# Appendix A. The two-dimensional delta interaction and dimensional transmutation

## A.1 Premises and conventions

Two distinguishable particles, each of mass $M$, move nonrelativistically in a plane and attract each other at contact. After the centre of mass is separated, the relative coordinate $\mathbf r$ carries the reduced mass $m=M/2$, and the formal Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\left[\nabla^2+\lambda\,\delta^2(\mathbf r)\right],\qquad \lambda>0. \tag{A1}$$

Both $\nabla^2$ and $\delta^2(\mathbf r)$ have the dimension of an inverse area, so $\lambda$ is a pure number. A bound state has energy $-E_B$, with $E_B=\hbar^2\kappa^2/2m$ and $\kappa>0$. A scattering state has energy $E=\hbar^2k^2/2m$ with $k>0$. The Fourier convention is

$$\psi(\mathbf r)=\int\frac{d^2q}{(2\pi)^2}\,e^{i\mathbf q\cdot\mathbf r}\phi(\mathbf q),\qquad \int d^2r\,|\psi|^2=\int\frac{d^2q}{(2\pi)^2}\,|\phi|^2 .$$

No energy can be formed from $\hbar$, $m$ and $\lambda$. Correspondingly, because $\delta^2(\mathbf r)=s^2\delta^2(s\mathbf r)$, a solution $\psi(\mathbf r)$ of energy $-E_B$ would generate a solution $\psi(s\mathbf r)$ of energy $-s^2E_B$ for every $s>0$. A self-adjoint operator on a separable Hilbert space has at most countably many eigenvalues, so (A1) needs a further scale before it can define a bound state.

We supply this scale by letting the interaction act between wave vectors of magnitude below a cutoff $\Lambda$. With $\theta$ the unit step function, the regularised Hamiltonian is defined by

$$\frac{2m}{\hbar^2}(H_\Lambda\phi)(\mathbf q)=q^2\phi(\mathbf q)-\lambda\,C\,\theta(\Lambda-q),\qquad C=\int_{p<\Lambda}\frac{d^2p}{(2\pi)^2}\,\phi(\mathbf p). \tag{A2}$$

The interaction in (A2) is a bounded Hermitian operator of rank one. Without the cutoff, $C$ would equal $\psi(0)$ and (A2) would be the Fourier transform of (A1). The angular integral in $C$ vanishes for nonzero angular momentum, so the interaction acts on the $s$ wave and leaves the other partial waves free.

## A.2 The bound state at finite cutoff

The eigenvalue equation $H_\Lambda\phi=-E_B\phi$ gives

$$\phi(\mathbf q)=\lambda C\,\frac{\theta(\Lambda-q)}{q^2+\kappa^2}. \tag{A3}$$

A nonzero solution requires $C\neq0$. We insert (A3) into the definition of $C$, cancel $C$, and use $d^2q=\pi\,d(q^2)$ for an isotropic integrand:

$$\frac1\lambda=\frac1{4\pi}\int_0^{\Lambda^2}\frac{d(q^2)}{q^2+\kappa^2}=\frac1{4\pi}\ln\left(1+\frac{\Lambda^2}{\kappa^2}\right). \tag{A4}$$

The right side falls monotonically from infinity to zero as $\kappa$ runs from zero to infinity. There is therefore one bound state for each $\lambda>0$, however weak the attraction. Solving for $\kappa^2$ gives

$$\kappa^2=\frac{\Lambda^2}{e^{4\pi/\lambda}-1}=\frac{\Lambda^2e^{-4\pi/\lambda}}{1-e^{-4\pi/\lambda}}. \tag{A5}$$

At weak coupling, $\lambda\ll4\pi$, this becomes

$$\kappa^2\simeq\Lambda^2e^{-4\pi/\lambda}, \tag{A6}$$

which by (A5) falls short of the full value by the fraction $e^{-4\pi/\lambda}$. Every derivative of $e^{-4\pi/\lambda}$ tends to zero as $\lambda\to0^+$, so the binding energy appears at no finite order of an expansion in powers of $\lambda$.

## A.3 Removing the cutoff

At fixed $\lambda$, equation (A5) makes $E_B$ diverge as $\Lambda^2$. To obtain a finite limit we hold $\kappa$ fixed and read (A4) as a prescription for the coupling:

$$\lambda(\Lambda)=\frac{4\pi}{\ln(1+\Lambda^2/\kappa^2)}. \tag{A7}$$

Differentiating (A4) at fixed $\kappa$ gives $\Lambda\,d(1/\lambda)/d\Lambda=\Lambda^2/[2\pi(\Lambda^2+\kappa^2)]$. Eliminating $\kappa$ with (A5) then yields the flow equation

$$\Lambda\frac{d\lambda}{d\Lambda}=-\frac{\lambda^2}{2\pi}\left(1-e^{-4\pi/\lambda}\right). \tag{A8}$$

The coupling tends to zero logarithmically as $\Lambda\to\infty$. Equation (A8) contains no scale, and $\kappa$ enters its solution (A7) as the constant of integration. The limiting theory is thus labelled by the energy $E_B$ in place of the pure number $\lambda$. This exchange is called dimensional transmutation. The next two sections show that the bound state and the scattering amplitude have finite limits in which neither $\lambda$ nor $\Lambda$ remains.

## A.4 Wave function and size

Write (A3) as $\phi=N\theta(\Lambda-q)/(q^2+\kappa^2)$ with $N>0$. Normalisation requires

$$1=\frac{N^2}{4\pi}\left(\frac1{\kappa^2}-\frac1{\Lambda^2+\kappa^2}\right),\qquad N^2=4\pi\kappa^2\left(1+\frac{\kappa^2}{\Lambda^2}\right).$$

The overlap of this state with the normalised function

$$\phi_\infty(q)=\frac{2\sqrt\pi\,\kappa}{q^2+\kappa^2} \tag{A9}$$

is $(1+\kappa^2/\Lambda^2)^{-1/2}$. It tends to one, so the bound state converges in norm to (A9).

To transform to position space, write $1/(q^2+\kappa^2)=\int_0^\infty dt\,e^{-t(q^2+\kappa^2)}$ and carry out the Gaussian integral over $\mathbf q$:

$$\int\frac{d^2q}{(2\pi)^2}\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2+\kappa^2}=\int_0^\infty\frac{dt}{4\pi t}\,e^{-\kappa^2t-r^2/4t}=\frac{K_0(\kappa r)}{2\pi}. \tag{A10}$$

The last step follows from the substitution $t=(r/2\kappa)e^v$ and the representation $K_0(x)=\frac12\int_{-\infty}^{\infty}e^{-x\cosh v}dv$ of the modified Bessel function. The normalised bound state is therefore

$$\boxed{\psi(r)=\frac{\kappa}{\sqrt\pi}\,K_0(\kappa r).} \tag{A11}$$

In momentum space $\mathbf r$ acts as $i\nabla_{\mathbf q}$. At finite $\Lambda$ the jump of (A3) at $q=\Lambda$ makes $\langle r^2\rangle$ infinite, so we define the size as the second moment of the limiting state (A9). Its gradient obeys $|\nabla_{\mathbf q}\phi_\infty|^2=16\pi\kappa^2q^2/(q^2+\kappa^2)^4$. With $y=q^2$,

$$\langle r^2\rangle=4\kappa^2\int_0^\infty\frac{y\,dy}{(y+\kappa^2)^4}=4\kappa^2\cdot\frac1{6\kappa^4},$$

that is,

$$\boxed{\langle r^2\rangle=\frac{2}{3\kappa^2}=\frac{\hbar^2}{3mE_B}.} \tag{A12}$$

For small argument $K_0(x)=-\ln(x/2)-\gamma+O(x^2\ln x)$, where $\gamma$ is Euler's constant. Near the origin the bound state therefore behaves as

$$\psi\propto\ln(r/a_2),\qquad a_2=\frac{2e^{-\gamma}}{\kappa}, \tag{A13}$$

which defines the two-dimensional scattering length $a_2$ in the convention used here.

## A.5 Scattering

Take an incident plane wave of wave vector $\mathbf k$, with $k<\Lambda$. The solution of $H_\Lambda\phi=E\phi$ with an outgoing scattered wave is

$$\phi(\mathbf q)=(2\pi)^2\delta^2(\mathbf q-\mathbf k)+\tau\,\frac{\theta(\Lambda-q)}{q^2-k^2-i0},\qquad \tau=\lambda C .$$

Inserting it into the definition of $C$ gives $\tau/\lambda=1+\tau J$, where

$$J=\frac1{4\pi}\int_0^{\Lambda^2}\frac{dy}{y-k^2-i0}=\frac1{4\pi}\left[\ln\frac{\Lambda^2-k^2}{k^2}+i\pi\right].$$

The logarithm is the principal value, and $i\pi$ is the contribution of the pole. Hence $1/\tau=1/\lambda-J$, and (A4) eliminates the coupling:

$$\frac{4\pi}{\tau}=\ln\frac{k^2}{\kappa^2}+\ln\frac{\Lambda^2+\kappa^2}{\Lambda^2-k^2}-i\pi .$$

The second logarithm vanishes as $\Lambda\to\infty$ at fixed $k$ and $\kappa$, leaving

$$\tau(E)=\frac{4\pi}{\ln(E/E_B)-i\pi}. \tag{A14}$$

Continued through the upper half plane to negative $E$, the logarithm becomes $\ln(|E|/E_B)+i\pi$. The amplitude thus has a pole at $E=-E_B$, the energy of the bound state.

The scattered wave follows from (A10) by the continuation $\kappa\to-ik$, under which $K_0(-ikr)=(i\pi/2)H_0^{(1)}(kr)$, with $H_0^{(1,2)}=J_0\pm iY_0$ the Hankel functions:

$$\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}+\frac{i\tau}{4}H_0^{(1)}(kr). \tag{A15}$$

The angular average of the plane wave is $J_0(kr)$, so the $s$-wave part of (A15) is

$$\tfrac12\left[H_0^{(2)}(kr)+\left(1+\tfrac{i}{2}\tau\right)H_0^{(1)}(kr)\right].$$

We define the phase shift by setting the coefficient of the outgoing wave $H_0^{(1)}$ in the bracket equal to $e^{2i\delta_0}$, with $0<\delta_0<\pi$. Then (A14) gives

$$e^{2i\delta_0}=1+\frac{i\tau}{2}=\frac{\ln(E/E_B)+i\pi}{\ln(E/E_B)-i\pi}.$$

This has unit modulus, as conservation of flux requires. Comparison with the identity $e^{2i\delta_0}=(\cot\delta_0+i)/(\cot\delta_0-i)$ yields

$$\boxed{\cot\delta_0=\frac1\pi\ln\frac{E}{E_B}.} \tag{A16}$$

The phase shift falls from $\pi$ at threshold through $\pi/2$ at $E=E_B$ to zero at infinite energy. Scale invariance would require a phase shift independent of energy, so the limit $\Lambda\to\infty$ does not restore the scale invariance of (A1).

The $s$ wave is proportional to $\cot\delta_0\,J_0(kr)-Y_0(kr)$. Since $Y_0(x)\simeq(2/\pi)[\ln(x/2)+\gamma]$ for small $x$, equation (A16) reduces this near the origin to $-(2/\pi)\ln(r/a_2)$. The bound state and all scattering states therefore obey the same boundary condition (A13).

At large distance $|H_0^{(1)}(kr)|^2\simeq2/(\pi kr)$. The scattered flux through a large circle, divided by the incident flux per unit length, is the cross section, which in two dimensions is a length:

$$\sigma=\frac{|\tau|^2}{4k}=\frac4k\sin^2\delta_0 . \tag{A17}$$

## A.6 A pair in a quasi-two-dimensional trap

Now let the particles move in three dimensions, free in the plane and each held along $z$ by a harmonic potential of angular frequency $\omega$. The centre of mass separates again, and the relative motion has the potential $m\omega^2z^2/2$. We define the oscillator length with the reduced mass, $\ell=\sqrt{\hbar/m\omega}$. The interaction is taken to have zero range and a three-dimensional scattering length $a<0$. It is imposed by the Bethe–Peierls condition

$$\Psi\propto\frac1R-\frac1a+o(1),\qquad R=\sqrt{r^2+z^2}\to0. \tag{A18}$$

Write the energy as $\hbar\omega(\frac12-\epsilon)$, at first with $\epsilon>0$, and let $\chi_n(z)$ be the real normalised oscillator eigenfunctions. Consider

$$W(r,z)=2\sum_{n=0}^\infty\frac{\chi_n(z)\chi_n(0)}{\chi_0(0)^2}\,K_0(\kappa_nr),\qquad \kappa_n^2=\frac{2(\epsilon+n)}{\ell^2}. \tag{A19}$$

By (A10), $(-\nabla^2+\kappa_n^2)K_0(\kappa_nr)=2\pi\delta^2(\mathbf r)$, and by completeness $\sum_n\chi_n(z)\chi_n(0)=\delta(z)$. Thus $W$ is the decaying solution of the Schrödinger equation with a point source at the origin. It consists of a multiple of $1/R$ and a remainder continuous at the origin, so (A18) can be applied in the plane $z=0$.

Odd modes vanish at $z=0$, and the even ones have $\chi_{2j}(0)^2/\chi_0(0)^2=\binom{2j}{j}4^{-j}$. The binomial series then gives

$$w(u)\equiv\sum_n\frac{\chi_n(0)^2}{\chi_0(0)^2}\,e^{-nu}=\frac1{\sqrt{1-e^{-2u}}}.$$

Using (A10) with $t=\ell^2u/2$ in each term of (A19), we find

$$W(r,0)=\int_0^\infty\frac{du}{u}\,w(u)\,e^{-\epsilon u-r^2/(2\ell^2u)}.$$

For small $u$, $w(u)e^{-\epsilon u}\simeq(2u)^{-1/2}$, and this term by itself integrates to $\sqrt\pi\,\ell/r$. After it is subtracted, the integral converges at $r=0$:

$$W(r,0)=\frac{\sqrt\pi\,\ell}{r}+F(\epsilon)+o(1),\qquad F(\epsilon)=\int_0^\infty\frac{du}{u}\left[w(u)e^{-\epsilon u}-\frac1{\sqrt{2u}}\right]. \tag{A20}$$

Frullani's integral, $\int_0^\infty(e^{-\epsilon u}-e^{-u})\,du/u=-\ln\epsilon$, separates a logarithm from $F$:

$$F(\epsilon)=-\ln\epsilon+c-D(\epsilon), \tag{A21}$$

$$c=\int_0^\infty\frac{du}{u}\left[w-1+e^{-u}-\frac1{\sqrt{2u}}\right],\qquad D(\epsilon)=\int_0^\infty\frac{du}{u}\,(1-e^{-\epsilon u})(w-1).$$

Quadrature gives $c$ = −1.245. Since $0<1-e^{-\epsilon u}<\epsilon u$ and $\int_0^\infty(w-1)\,du=\ln2$, we have $0<D(\epsilon)<\epsilon\ln2$ and likewise $0<D'(\epsilon)<\ln 2$ for $\epsilon>0$.

**Binding energy.** Comparing (A20) with (A18) gives the bound-state condition $F(\epsilon_B)=-\sqrt\pi\,\ell/a$, where $E_B=\epsilon_B\hbar\omega$ is measured from the threshold $\hbar\omega/2$. By (A21), $F$ falls monotonically from $+\infty$ to $-\infty$, so there is one root. With $\kappa^2=2\epsilon_B/\ell^2$ the condition reads

$$\kappa^2=\Lambda_{\rm t}^2\,e^{-4\pi/\lambda_{\rm t}}\,e^{-D(\epsilon_B)},\qquad \lambda_{\rm t}=\frac{4\sqrt\pi\,|a|}{\ell},\qquad \Lambda_{\rm t}=\frac{\sqrt{2e^{c}}}{\ell}. \tag{A22}$$

This is the weak-coupling law (A6), with coupling and cutoff fixed by $a$ and $\ell$, multiplied by a factor that lies between $2^{-\epsilon_B}$ and one.

**Composition of the pair.** The $n=0$ term of (A19) has the radial form (A11). The normalisation of (A11) implies $\int d^2r\,K_0(\kappa_nr)^2=\pi/\kappa_n^2$, so mode $n$ has a weight proportional to $\chi_n(0)^2/[\chi_0(0)^2(\epsilon_B+n)]$. These weights sum to $\int_0^\infty w\,e^{-\epsilon_Bu}du=1/\epsilon_B+D'(\epsilon_B)$. The probability of the lowest transverse mode is therefore

$$P_0=\frac1{1+\epsilon_BD'(\epsilon_B)}>\frac1{1+\epsilon_B\ln2}. \tag{A23}$$

**Phase shift.** For a collision energy $0<E<2\hbar\omega$ above threshold, set $\epsilon=-E/\hbar\omega-i0$. The even modes with $n\ge2$ still decay, and the integral for $D$ converges because $w-1\simeq e^{-2u}/2$ at large $u$. The function

$$\Psi=\frac{\chi_0(z)}{\chi_0(0)}\,e^{i\mathbf k\cdot\mathbf r}+\frac{\tau}{4\pi}W$$

has the form (A15) in its lowest mode. Condition (A18) requires $4\pi/\tau+F(\epsilon)=-\sqrt\pi\,\ell/a$, and the right side equals $F(\epsilon_B)$. Using (A21) with $\ln\epsilon=\ln(E/\hbar\omega)-i\pi$, and repeating the step from (A14) to (A16), we obtain

$$\cot\delta_0=\frac1\pi\left[\ln\frac{E}{E_B}+D\!\left(-\frac{E}{\hbar\omega}\right)-D(\epsilon_B)\right]. \tag{A24}$$

As $\omega\to\infty$ at fixed $E$ and $E_B$, both $D$ terms vanish and $P_0\to1$. The planar results thus describe the trapped zero-range pair when $E_B\ll\hbar\omega$ and $E\ll\hbar\omega$.

## A.7 Numerical illustration: a lithium pair

Take two $^6$Li atoms in different internal states, each of mass 6.015 amu, in a trap with $\omega/2\pi$ = 40 kHz. The scattering length is an assumed parameter, $a$ = −150 nm, and the following values belong to the zero-range model with this choice.

The oscillator length is $\ell$ = 290 nm. Equation (A22) gives the coupling $\lambda_{\rm t}$ = 3.67 and the cutoff length $1/\Lambda_{\rm t}$ = 382 nm. With these values the weak-coupling law (A6) gives a binding energy, divided by $h=2\pi\hbar$, of 375.0 Hz. Solving (A22) by iteration from this value lowers it by 0.64 per cent and leads to the following bound state.

| Quantity | Equation | Value |
|---|---|---|
| Binding energy $E_B/h$ | (A22) | 372.6 Hz |
| Ratio $\epsilon_B=E_B/\hbar\omega$ | (A22) | 0.00931 |
| Decay length $1/\kappa$ | (A22) | 2.12 μm |
| Root-mean-square separation in the lowest mode | (A12) | 1.73 μm |
| Two-dimensional scattering length $a_2$ | (A13) | 2.38 μm |
| Weight $1-P_0$ of the excited modes | (A23) | 0.64 per cent |

The root-mean-square separation in the lowest mode is 6.0 times the oscillator length.

For a collision at $E/h$ = 1 kHz, so that $E/\hbar\omega$ = 0.025, the planar formula (A16) gives $\delta_0$ = 72.6°, and (A17) gives $\sigma$ = 4.72 μm. The trap formula (A24) gives $\delta_0$ = 72.9°. At this energy the single scale $E_B$ fixes the phase shift of the trapped pair to within 0.40°.

The planar and trap phase shifts fall together through $\pi/2$ near $E=E_B$ and separate appreciably only as $E$ approaches $\hbar\omega$. The figure shows (A16) and (A24) against the collision energy for the lithium pair, with $\omega/2\pi$ = 40 kHz and $a$ = −150 nm held fixed, so that $E_B/h$ = 372.6 Hz. At the highest energies the excited transverse modes, which enter (A24) through $D$, raise the phase shift above the planar curve, and $E_B$ is no longer the only scale.

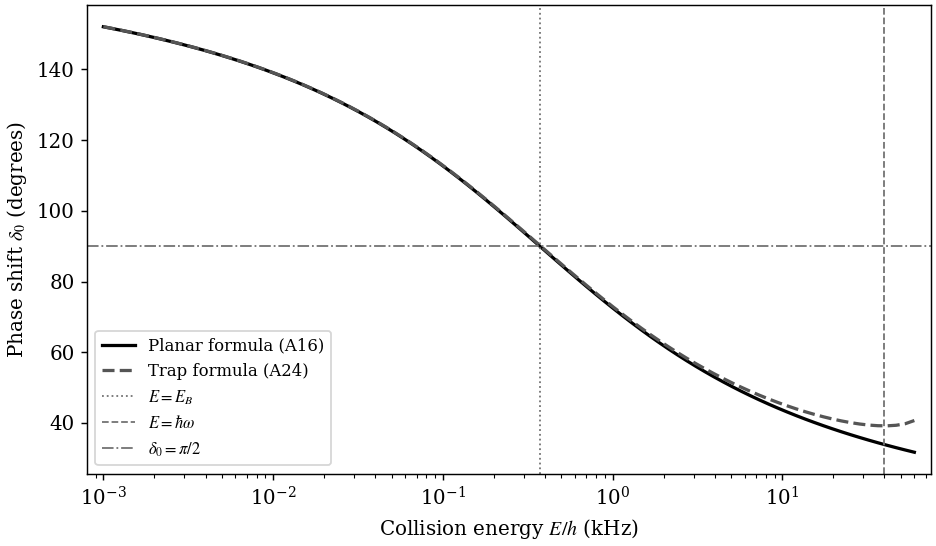

